# Equivalence of the length, velocity and acceleration transition moments

The strength of an electric-dipole transition between two bound eigenstates can be computed from a matrix element of the position, of the momentum or of the potential gradient. This page derives the relations between the three matrix elements and the three equal forms of the oscillator strength that follow from them. It then evaluates all three for the 1s → 2p transition of hydrogen.

## Conventions and premises

We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$. Electron $i$ has position $\mathbf r_i$ and momentum $\mathbf p_i=-i\nabla_i$. The commutator is $[A,B]=AB-BA$. Matrix elements are written $A_{0n}=\langle 0|A|n\rangle$, with the ground state on the left and spin coordinates summed over. For a vector operator, $|\mathbf A_{0n}|^2$ is the sum of the squared moduli of the three Cartesian components.

**P1 (Hamiltonian).** There are $N$ nonrelativistic electrons, the nuclei are fixed, and there is no vector potential:

$$H=-\frac12\sum_{i=1}^N\nabla_i^2+V(\mathbf r_1,\dots,\mathbf r_N).$$

The potential $V$ is real, independent of spin and *local*, meaning that it acts on a wavefunction by multiplication. It is smooth away from a set of singular points, such as the points where two charged particles coincide.

**P2 (states).** The ground state $\psi_0$ and the state $\psi_n$ belong to an orthonormal set of bound eigenfunctions of this same Hamiltonian:

$$H\psi_0=E_0\psi_0,\qquad H\psi_n=E_n\psi_n,\qquad \omega_n\equiv E_n-E_0 .$$

**P3 (boundaries).** The matrix elements that appear below are finite, and the surface term defined in Step 2 vanishes, both at infinity and around the singular points of $V$. We verify this premise explicitly for hydrogen.

The three operators to be compared are

$$\mathbf R=\sum_i\mathbf r_i,\qquad \mathbf P=\sum_i\mathbf p_i,\qquad \mathbf G=\sum_i\nabla_iV .$$

The electronic dipole operator is $-\mathbf R$, and the total force on the electrons is $-\mathbf G$.

## Step 1: two commutators

Let $x$ be one Cartesian coordinate of one electron, and let $u$ be a smooth function in a region where $V$ is regular. The product rule gives

$$\partial_x^2(xu)=x\,\partial_x^2u+2\,\partial_xu .$$

Derivatives with respect to the other coordinates pass through $x$. The potential passes through $x$ as well, because both act by multiplication; this is where locality enters. Hence $H(xu)=xHu-\partial_xu$, which rearranges to

$$[x,H]\,u=\partial_xu=i\,p_xu .$$

For the momentum, partial derivatives commute with one another, so $p_x$ commutes with the kinetic energy. The potential contributes

$$[p_x,H]\,u=-i\,\partial_x(Vu)+iV\partial_xu=-i\,(\partial_xV)\,u .$$

Summing both results over the electrons and collecting the Cartesian components gives

$$[\mathbf R,H]=i\,\mathbf P,\qquad [\mathbf P,H]=-i\,\mathbf G. \tag{1}$$

These operator identities use P1 and no property of the states.

For an atom or molecule with nuclear charges $Z_K$ at positions $\mathbf X_K$, the potential is

$$V=-\sum_{i,K}\frac{Z_K}{|\mathbf r_i-\mathbf X_K|}+\sum_{i<j}\frac1{|\mathbf r_i-\mathbf r_j|}.$$

Each repulsion term depends on the difference $\mathbf r_i-\mathbf r_j$, so its gradients with respect to $\mathbf r_i$ and $\mathbf r_j$ are equal and opposite. They cancel in the sum over electrons, which leaves

$$\mathbf G=\sum_{i,K}Z_K\,\frac{\mathbf r_i-\mathbf X_K}{|\mathbf r_i-\mathbf X_K|^3}. \tag{2}$$

Thus $\mathbf G$, like $\mathbf R$ and $\mathbf P$, is a sum of one-electron operators even when the electrons interact.

## Step 2: a commutator between eigenstates

Let $A$ be a Cartesian component of $\mathbf R$ or $\mathbf P$, and put $\chi=A\psi_n$. Expanding the commutator and using $H\psi_n=E_n\psi_n$ in its first term gives

$$\langle0|[A,H]|n\rangle=E_nA_{0n}-\langle\psi_0|H\chi\rangle .$$

In the second term we need to move $H$ onto $\psi_0$. Take a bounded region $\mathcal D$ of configuration space from which small neighbourhoods of the singular points have been removed. Because $V$ is real and multiplicative, it drops out of the difference between $\psi_0^*H\chi$ and $(H\psi_0)^*\chi$. Green's second identity turns the remaining kinetic part into a surface integral:

$$\int_{\mathcal D}\left[\psi_0^*H\chi-(H\psi_0)^*\chi\right]d\tau=-\frac12\oint_{\partial\mathcal D}\left(\psi_0^*\,\partial_\nu\chi-\chi\,\partial_\nu\psi_0^*\right)dS. \tag{3}$$

Here $\partial_\nu$ is the derivative along the normal pointing out of $\mathcal D$. The right side of Eq. (3) is the surface term of P3. By that premise it tends to zero as the outer boundary recedes and the removed neighbourhoods shrink. In this limit

$$\langle\psi_0|H\chi\rangle=\langle H\psi_0|\chi\rangle=E_0A_{0n},$$

where the last equality uses the eigenvalue equation for $\psi_0$. Subtracting this from $E_nA_{0n}$ yields the off-diagonal hypervirial relation

$$\langle0|[A,H]|n\rangle=\omega_nA_{0n}. \tag{4}$$

Between eigenstates, commuting an operator with $H$ therefore multiplies its matrix element by the excitation energy.

## Step 3: the three transition moments

Set $A=\mathbf R$ in Eq. (4) and insert the first commutator of Eq. (1). This gives $i\mathbf P_{0n}=\omega_n\mathbf R_{0n}$, and multiplication by $-i$ gives

$$\mathbf P_{0n}=-i\,\omega_n\mathbf R_{0n}. \tag{5}$$

Now set $A=\mathbf P$ and insert the second commutator. This gives $-i\mathbf G_{0n}=\omega_n\mathbf P_{0n}$. Multiplying by $i$ and substituting Eq. (5), with $i\cdot(-i)=1$, we obtain

$$\mathbf G_{0n}=i\,\omega_n\mathbf P_{0n}=\omega_n^2\,\mathbf R_{0n}. \tag{6}$$

Equations (5) and (6) tie together the length moment $\mathbf R_{0n}$, the velocity moment $\mathbf P_{0n}$ and the acceleration moment $-\mathbf G_{0n}$.

The names follow from the Heisenberg picture, in which $A(t)=e^{iHt}Ae^{-iHt}$ and $\dot A=i[H,A]$. By Eq. (1), $\dot{\mathbf R}=\mathbf P$ and $\ddot{\mathbf R}=-\mathbf G$. The element $A_{0n}(t)$ carries the phase $e^{-i\omega_nt}$, so each time derivative multiplies it by $-i\omega_n$. The acceleration moment is then $-\omega_n^2\mathbf R_{0n}$, and the moment of the gradient has the opposite sign, as in Eq. (6).

The one-dimensional oscillator $V=\Omega^2x^2/2$ confirms this sign directly. Its gradient is $\Omega^2x$ and its first excitation energy is $\omega_1=\Omega$, so $G_{01}=+\omega_1^2x_{01}$.

Three consequences follow from Eqs. (5) and (6):

- **Order of the states.** Complex conjugation gives $\mathbf P_{n0}=+i\omega_n\mathbf R_{n0}$ and $\mathbf G_{n0}=\omega_n^2\mathbf R_{n0}$. Exchanging bra and ket reverses the sign in the velocity relation and preserves it in the gradient relation.
- **Diagonal elements.** We have not divided by $\omega_n$, so the relations also hold for $n=0$. They give $\mathbf P_{00}=0$ and $\mathbf G_{00}=0$: the mean momentum and the mean total force on the electrons vanish.
- **Origin.** Moving the origin by $\mathbf d$ changes $\mathbf R_{0n}$ by $-N\mathbf d\,\langle0|n\rangle$, which is zero for $n\ne0$. All three transition moments are independent of the origin.

## Step 4: the oscillator strength

Take a nondegenerate ground state in a weak, uniform electric field whose frequency $\omega$ lies below the first excitation energy. First-order time-dependent perturbation theory gives the orientation-averaged polarizability

$$\bar\alpha(\omega)=\frac23\sum_{n\ne0}\frac{\omega_n|\mathbf R_{0n}|^2}{\omega_n^2-\omega^2}=\sum_{n\ne0}\frac{f_n}{\omega_n^2-\omega^2},$$

where the sum includes an integral over the continuum. The second equality fixes our convention for the oscillator strength $f_n$ of a single state.

For a bound state with $\omega_n>0$, Eqs. (5) and (6) give

$$|\mathbf R_{0n}|^2=\frac{|\mathbf P_{0n}|^2}{\omega_n^2}=\frac{|\mathbf G_{0n}|^2}{\omega_n^4}.$$

Multiplying through by $\tfrac23\omega_n$ gives the result:

$$\boxed{\,f_n=\frac23\,\omega_n|\mathbf R_{0n}|^2=\frac23\,\frac{|\mathbf P_{0n}|^2}{\omega_n}=\frac23\,\frac{|\mathbf G_{0n}|^2}{\omega_n^3}\,} \tag{7}$$

We call the three expressions the length form $f^{\mathrm L}$, the velocity form $f^{\mathrm V}$ and the acceleration form $f^{\mathrm A}$. They are equal under P1–P3 with $\omega_n>0$, so the contribution of a bound state to the polarizability can be computed from any of them.

The strength of a degenerate excited level is the sum of $f_n$ over an orthonormal basis of that level. Each sum $\sum_n|A_{0n}|^2$ equals $\langle0|A\Pi A|0\rangle$, with $\Pi$ the projector onto the level, and so does not depend on the basis chosen.

In SI units, with the angular frequency $\omega_n=(E_n-E_0)/\hbar$, the relations read $\mathbf P_{0n}=-im_e\omega_n\mathbf R_{0n}$ and $\mathbf G_{0n}=m_e\omega_n^2\mathbf R_{0n}$, and Eq. (7) becomes

$$f_n=\frac{2m_e\omega_n}{3\hbar}|\mathbf R_{0n}|^2=\frac{2\,|\mathbf P_{0n}|^2}{3m_e\hbar\,\omega_n}=\frac{2\,|\mathbf G_{0n}|^2}{3m_e\hbar\,\omega_n^3}.$$

## What the premises contribute

### Locality of the potential

Add to $H$ a Hermitian operator $W$ that need not act by multiplication. The commutators in Eq. (1) gain the terms $[\mathbf R,W]$ and $[\mathbf P,W]$. For eigenstates of $H+W$ that obey Eq. (4) with excitation energy $\omega_n'$, repeating Step 3 gives

$$\mathbf P_{0n}+i[W,\mathbf R]_{0n}=-i\omega_n'\mathbf R_{0n},\qquad \mathbf G_{0n}+i[\mathbf P,W]_{0n}=i\omega_n'\mathbf P_{0n}. \tag{8}$$

The velocity operator is now $\mathbf P+i[W,\mathbf R]$.

As an example, take $W=\lambda|0\rangle\langle0|$ with real $\lambda<\omega_n$. It leaves the eigenfunctions, and hence the three moments, unchanged, but shifts the excitation energy to $\omega_n'=\omega_n-\lambda$. The expressions in Eq. (7), evaluated with $\omega_n'$ and without the commutator terms, then have the ratios $f^{\mathrm V}/f^{\mathrm L}=(\omega_n/\omega_n')^2$ and $f^{\mathrm A}/f^{\mathrm L}=(\omega_n/\omega_n')^4$. For an allowed transition and $\lambda\ne0$ they disagree, although both states are eigenstates.

### The eigenvalue equation

Keep P1 and P3, but replace the eigenstates by normalized trial functions $\phi_0$ and $\phi_n$. Define their energies $\epsilon_k=\langle\phi_k|H|\phi_k\rangle$, the difference $\tilde\omega=\epsilon_n-\epsilon_0$ and the residuals $\delta_k=(H-\epsilon_k)\phi_k$. Inserting $H\phi_k=\epsilon_k\phi_k+\delta_k$ in Step 2 gives

$$\langle\phi_0|[A,H]|\phi_n\rangle=\tilde\omega\,\tilde A_{0n}+\Delta[A],\qquad \Delta[A]=\langle\phi_0|A|\delta_n\rangle-\langle\delta_0|A|\phi_n\rangle ,$$

where $\tilde A_{0n}=\langle\phi_0|A|\phi_n\rangle$. With Eq. (1) this becomes

$$i\tilde{\mathbf P}_{0n}-\tilde\omega\,\tilde{\mathbf R}_{0n}=\Delta[\mathbf R],\qquad -i\tilde{\mathbf G}_{0n}-\tilde\omega\,\tilde{\mathbf P}_{0n}=\Delta[\mathbf P]. \tag{9}$$

Under P1 and P3, a disagreement between the three forms therefore proves that at least one residual is nonzero. Agreement does not prove the converse. In an inversion-symmetric potential, two trial functions of the same parity make all three moments vanish, whatever their residuals are.

## Numerical illustration: hydrogen 1s → 2p

### States

For one electron and a fixed nucleus of unit charge, $V=-1/r$, and Eq. (2) gives $\mathbf G=\mathbf r/r^3$. We use the normalized functions

$$\phi_\zeta=\frac{\zeta^{3/2}}{\sqrt\pi}\,e^{-\zeta r},\qquad \psi_z=C\,z\,e^{-r/2},\qquad C=\frac1{4\sqrt{2\pi}} .$$

Keeping the exponent $\zeta>0$ free lets one set of integrals cover both Eq. (7) and Eq. (9).

Since $\nabla^2\psi_z=(1/4-2/r)\,\psi_z$, the function $\psi_z$ is an eigenfunction with energy $-1/8$; it is the $2p_z$ state. Likewise $\nabla^2\phi_\zeta=(\zeta^2-2\zeta/r)\,\phi_\zeta$ and $\langle\phi_\zeta|r^{-1}|\phi_\zeta\rangle=\zeta$, from which

$$\epsilon_0=\frac{\zeta^2}2-\zeta,\qquad \delta_0=(\zeta-1)\left(\frac1r-\zeta\right)\phi_\zeta,\qquad \tilde\omega=\frac38-\frac{(\zeta-1)^2}2 .$$

At $\zeta=1$ the residual vanishes, $\phi_\zeta$ is the 1s eigenfunction $\psi_0$, and $\omega_n=3/8$. We restrict $\zeta$ to $|\zeta-1|<\sqrt3/2$, so that $\tilde\omega>0$.

### Surface terms

Apart from a factor $-i$, the two functions $\chi$ of Step 2 are

$$z\psi_z=Cz^2e^{-r/2},\qquad \partial_z\psi_z=C\left(1-\frac{z^2}{2r}\right)e^{-r/2}.$$

Their spherical averages $\bar\chi$ follow by replacing $z^2$ with $r^2/3$. On a sphere of radius $a$ removed around the nucleus, the normal points inward. That sphere contributes $\sigma(a)=2\pi a^2(\phi_\zeta\bar\chi'-\bar\chi\phi_\zeta')$ to Eq. (3), with primes denoting radial derivatives at $r=a$. An outer sphere of radius $a$ contributes $-\sigma(a)$. For $\zeta=1$ the two cases give, respectively,

$$\sigma(a)=\frac{a^3(4+a)}{12\sqrt2}\,e^{-3a/2},\qquad \sigma(a)=\frac{a^2(4-a)}{24\sqrt2}\,e^{-3a/2}.$$

Both tend to zero as $a\to0$ and as $a\to\infty$. For other $\zeta$, $\sigma$ is again $a^2$ times a polynomial times a decaying exponential, so it has the same limits. The surface condition of P3 holds in spite of the Coulomb singularity.

### Matrix elements

Put $b=\zeta+\tfrac12$. After the angular integration, each element reduces to integrals of the form $\int_0^\infty r^ke^{-br}dr=k!/b^{k+1}$:

$$M_{\mathrm L}=\langle\phi_\zeta|z|\psi_z\rangle=\frac{\zeta^{3/2}}{3\sqrt2}\int_0^\infty r^4e^{-br}dr=\frac{4\sqrt2\,\zeta^{3/2}}{b^5},$$

$$M_{\mathrm V}=\langle\phi_\zeta|ip_z|\psi_z\rangle=\frac{\zeta^{3/2}}{\sqrt2}\int_0^\infty r^2\left(1-\frac r6\right)e^{-br}dr=\frac{\sqrt2\,\zeta^{5/2}}{b^4},$$

$$M_{\mathrm A}=\langle\phi_\zeta|z/r^3|\psi_z\rangle=\frac{\zeta^{3/2}}{3\sqrt2}\int_0^\infty r\,e^{-br}dr=\frac{\zeta^{3/2}}{3\sqrt2\,b^2}.$$

The second line uses $2b-1=2\zeta$. All three elements are finite, and their ratios are

$$\frac{M_{\mathrm V}}{M_{\mathrm L}}=\frac{\zeta b}4,\qquad \frac{M_{\mathrm A}}{M_{\mathrm L}}=\frac{b^3}{24}.$$

At $\zeta=1$ these equal $3/8$ and $(3/8)^2$. Direct integration thus reproduces Eqs. (5) and (6), including their signs.

The $x$ and $y$ components of the moments to $\psi_z$ vanish by reflection symmetry. The states $2p_x$ and $2p_y$ each contribute as much as $2p_z$, by permutation of the axes. The strength of the whole 2p level is therefore three times Eq. (7):

$$f^{\mathrm L}=2\tilde\omega M_{\mathrm L}^2,\qquad f^{\mathrm V}=\frac{2M_{\mathrm V}^2}{\tilde\omega},\qquad f^{\mathrm A}=\frac{2M_{\mathrm A}^2}{\tilde\omega^3}.$$

At $\zeta=1$ each equals $2^{13}/3^9$. Their logarithmic derivatives $d\ln f/d\zeta$ at that point are $-11/3$, $-1/3$ and $+1/3$, respectively. The three forms separate at first order in $\zeta-1$, whereas $\tilde\omega$ changes at second order.

The plot below shows the three forms as functions of the exponent $\zeta$, with the 2p states held at their exact form. All three meet only at the eigenstate, $\zeta=1$, where they equal 0.4162, and the length form departs fastest on either side. The velocity and acceleration forms cross once more at a smaller $\zeta$, away from the exact value, so agreement between two forms does not guarantee a correct result.

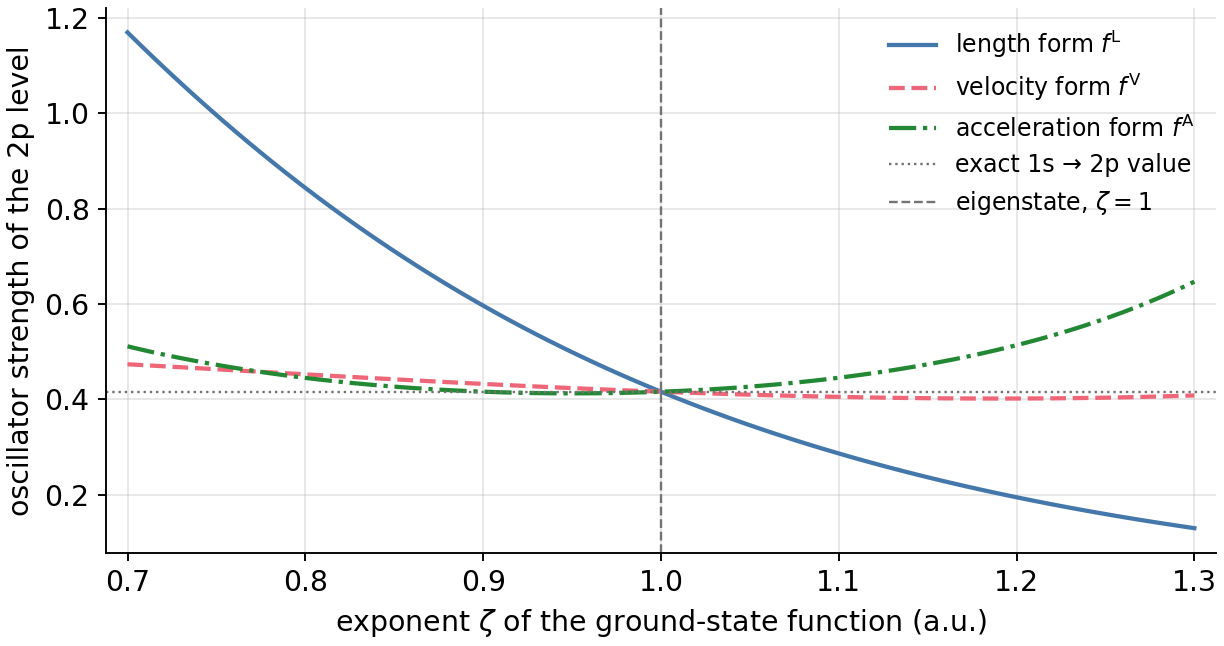

### Values

The table compares the 1s eigenstate with a model trial function of assumed exponent $\zeta$ = 1.1. Dimensional entries are in atomic units.

| Quantity | Eigenstate, $\zeta=1$ | Trial function, $\zeta$ = 1.1 |
|---|---|---|
| $\tilde\omega$ | 0.3750 | 0.3700 |
| $M_{\mathrm L}$ | 0.7449 | 0.6224 |
| $M_{\mathrm V}$ | 0.2794 | 0.2739 |
| $M_{\mathrm A}$ | 0.1048 | 0.1062 |
| $f^{\mathrm L}$ | 0.4162 | 0.2867 |
| $f^{\mathrm V}$ | 0.4162 | 0.4054 |
| $f^{\mathrm A}$ | 0.4162 | 0.4455 |

With the trial function, the excitation energy is too low by 1.3 %. The length form is too low by 31 %, the velocity form is too low by 2.6 %, and the acceleration form is too high by 7.0 %. The mismatch $M_{\mathrm V}-\tilde\omega M_{\mathrm L}$ is 0.04357. As Eq. (9) requires, it equals the residual term $\Delta[z]=-\langle\delta_0|z|\psi_z\rangle=(\zeta-1)(\zeta-b/4)M_{\mathrm L}$, which evaluates to 0.04357.

With the eigenstates, the excitation energy for the fixed nucleus is 10.20 eV. The length, velocity and acceleration forms all give 0.1387 for each 2p state, and $f$ = 0.4162 for the 1s → 2p transition.